# Find simple cubic, then choose a repulsion

Cover the legend of panel (b). The two solid curves are simple cubic (sc, 6 neighbours) and bcc (8 neighbours plus 6 about 15% farther out), both relaxed in a non-magnetic tight-binding model of a d metal.

Hopping falls with distance as $R^{-n}$ and pair repulsion as $R^{-p}$, with $\lambda=p/n$. For each $\lambda$, the repulsion strength is reset to keep fcc at the same size. In panel (a) only the neighbour number $z$ varies; the band-shape factor $b$ is held fixed.

1. Which solid curve is sc?
2. You need a test model with fcc lowest, sc second, and sc at least 0.2 eV above fcc. Which $\lambda$ do you set?

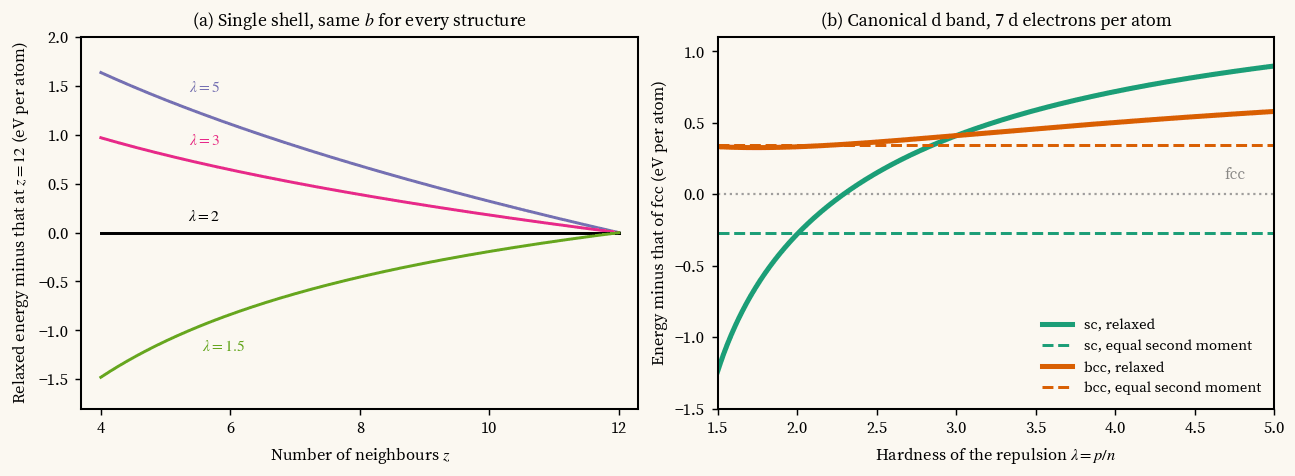

**Line of reasoning**

1. Use each curve's rise, not its height. A different $b$ shifts a curve nearly bodily, while a different coordination makes it respond to $\lambda$. In (a), the outer curves at $z=6$ are about 1.9 eV apart. Between the same two hardnesses in (b), teal climbs about 2.1 eV and orange only about 0.25 eV. Teal is sc.

 Now find the $z$ in (a) where the outer curves are only 0.25 eV apart. It lies well to the right of 8: bcc responds like a much more closely packed structure than its nearest-neighbour count suggests. Its second shell still contributes to bonding, but adds little repulsion when $\lambda$ is large.

2. Solid teal reaches 0.2 eV near $\lambda=2.6$, which sets the lower limit. The upper limit is where it meets solid orange. Setting $\lambda=2.7$ satisfies both conditions and leaves sc about 0.1 eV below bcc.

 Check the finished model by relaxing each structure. At this setting, comparison at equal second moment (dashed teal) gives the opposite sc–fcc order. The window belongs to this band filling and these neighbour shells; it is not a prediction for a real metal.